# Counting cones: one graphene valley on a square mesh

## Problem

I model one valley and one spin of graphene by

$$H=v(\sigma_x p_x+\sigma_y p_y)+M\sigma_z ,\qquad p_i=-i\hbar\,\partial_i ,$$

and replace each derivative by a central difference on a square mesh.

Data:

- mesh spacing $a$ = 1 nm
- assumed velocity $v$ = 10⁶ m/s
- assumed mass term $M$ = 50 meV
- Fermi energy $E_F$ = 150 meV, measured from midgap, at zero temperature

I want:

1. the mesh spectrum and its low-energy cones;
2. the chirality of each cone;
3. the conduction-band electron density on the mesh, compared with that of the continuum model.

Convention: the chirality $\chi$ is the winding number of the vector multiplying $(\sigma_x,\sigma_y)$ along a small anticlockwise loop in $\mathbf k$ around the cone.

## Solution

### 1. Spectrum

The central difference acts on a plane wave as

$$-i\hbar\,\frac{e^{ik(x+a)}-e^{ik(x-a)}}{2a}=\frac{\hbar\sin ka}{a}\,e^{ikx}.$$

So each $p_i$ becomes $\hbar\sin(k_ia)/a$. With $t=\hbar v/a$,

$$H(\mathbf k)=t\,(\sigma_x\sin k_xa+\sigma_y\sin k_ya)+M\sigma_z .$$

The Pauli matrices anticommute and square to one, so the cross terms in $H^2$ cancel:

$$E^2=M^2+t^2\left(\sin^2k_xa+\sin^2k_ya\right).$$

Here $t$ = 0.658 eV. The minimum $|E|=M$ requires both sines to vanish. In the Brillouin zone $-\pi/a<k_i\le\pi/a$ this happens at $k_i=0$ or $\pi/a$, where $\pi/a$ = 3.14 nm⁻¹. I therefore have four cones (gapped by $M$), where the continuum model has one.

The conduction-band energy $E$ is plotted against $k_xa$ at $k_y=0$ for the mesh and the continuum model, with $a$ = 1 nm, $v$ = 10⁶ m/s and $M$ = 50 meV. The two curves agree near $k_x=0$, but the mesh curve bends over and comes back down to $M$ at $k_xa=\pi$, while the continuum curve keeps rising. The line at $E_F$ = 150 meV therefore cuts the mesh curve twice and the continuum curve once.

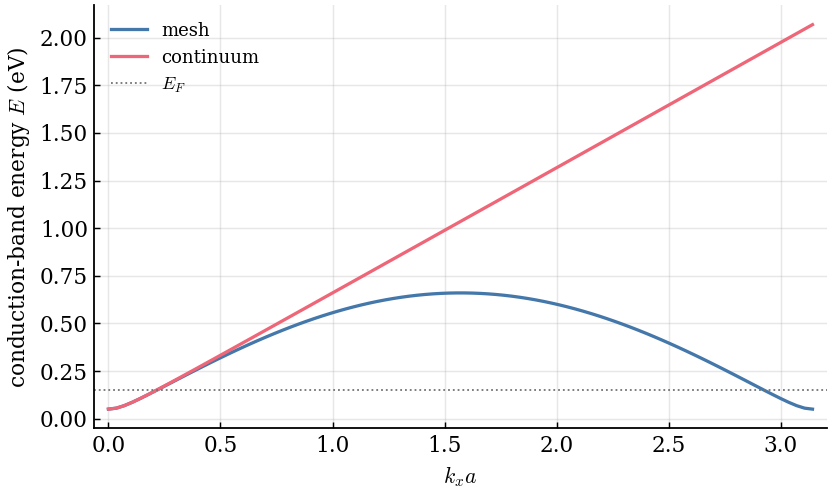

I check the count on a periodic patch of 4 × 4 mesh points. The allowed $k_ia$ are $0,\pi/2,\pi,3\pi/2$, so four states sit at $E=+M$. The next level is $\sqrt{M^2+t^2}$ = 0.660 eV. The continuum operator on the same periodic square has one state at $+M$, the one with $\mathbf k=0$.

### 2. Chirality

I write $\mathbf k=\mathbf K+\mathbf q$ with $\mathbf K$ a cone position and $s_i=\cos K_ia=\pm1$. Since $\sin K_ia=0$, $\sin k_ia=s_i\sin q_ia$, and to first order in $\mathbf q$

$$H\simeq\hbar v\,(s_x\sigma_xq_x+s_y\sigma_yq_y)+M\sigma_z .$$

The vector $(s_xq_x,s_yq_y)$ winds $\chi=s_xs_y$ times:

| $\mathbf K a$ | $s_x$ | $s_y$ | $\chi$ |
|---|---|---|---|
| $(0,0)$ | $+1$ | $+1$ | $+1$ |
| $(\pi,0)$ | $-1$ | $+1$ | $-1$ |
| $(0,\pi)$ | $+1$ | $-1$ | $-1$ |
| $(\pi,\pi)$ | $-1$ | $-1$ | $+1$ |

Two cones have reversed chirality, and the sum is zero.

### 3. Electron density

Filling the conduction band up to $E_F$ means filling the region

$$\sin^2k_xa+\sin^2k_ya\le\kappa^2,\qquad \kappa=\frac{a\sqrt{E_F^2-M^2}}{\hbar v}.$$

I get $\kappa$ = 0.215. Because $\kappa<1$, the region splits into four separate, congruent pockets. Let $A$ be the dimensionless area of one pocket in the variables $q_ia$. With $u=\sin q_xa$ and $w=\sin q_ya$, the pocket becomes a disc of radius $\kappa$:

$$A=\iint_{u^2+w^2\le\kappa^2}\frac{du\,dw}{\sqrt{(1-u^2)(1-w^2)}} .$$

Integrating over $w$ and setting $u=\kappa\sin\theta$ gives

$$A=4\int_0^{\pi/2}\frac{\kappa\cos\theta\,\arcsin(\kappa\cos\theta)}{\sqrt{1-\kappa^2\sin^2\theta}}\,d\theta .$$

Numerically $A$ = 0.1467. Each state occupies $(2\pi)^2$ of $\mathbf k$-space per unit area of the sheet, so

$$n_{\rm mesh}=\frac{4A}{4\pi^2a^2},\qquad n_{\rm cont}=\frac{\pi\kappa^2}{4\pi^2a^2}=\frac{E_F^2-M^2}{4\pi\hbar^2v^2}.$$

The results are

- $n_{\rm mesh}$ = 1.49 × 10¹² cm⁻²
- $n_{\rm cont}$ = 3.67 × 10¹¹ cm⁻²
- $n_{\rm mesh}/n_{\rm cont}$ = 4.047

The factor 4 counts the cones. The excess over 4 comes from the bending of $\sin q_ia$: the integrand in $u,w$ exceeds 1 away from the origin, so $A>\pi\kappa^2$. Expanding it to second order in $u$ and $w$ gives $n_{\rm mesh}/n_{\rm cont}\simeq4(1+\kappa^2/4)$ = 4.046.

## General form

For $d$ discretised directions, with mutually anticommuting matrices that square to one, the same algebra gives

$$E^2=M^2+\left(\frac{\hbar v}{a}\right)^2\sum_{i=1}^d\sin^2k_ia .$$

The Dirac equation has $v=c$ and $M=mc^2$. There are $2^d$ cones. Taking $\chi=\prod_i s_i$, the orientation sign of the linearised map, I find

$$\sum_{\rm cones}\chi=\prod_{i=1}^d(1-1)=0,$$

so half of the cones have reversed chirality.

For my two-dimensional mesh at $M=0$, the Poincaré–Hopf theorem extends the zero sum to every smooth, periodic, real vector $(h_x,h_y)$ multiplying $(\sigma_x,\sigma_y)$, provided its zeros are isolated: their winding numbers add up to the Euler characteristic of the torus, which is 0. A single linear cone, with winding $\pm1$, therefore cannot be obtained by changing the difference formula within these conditions.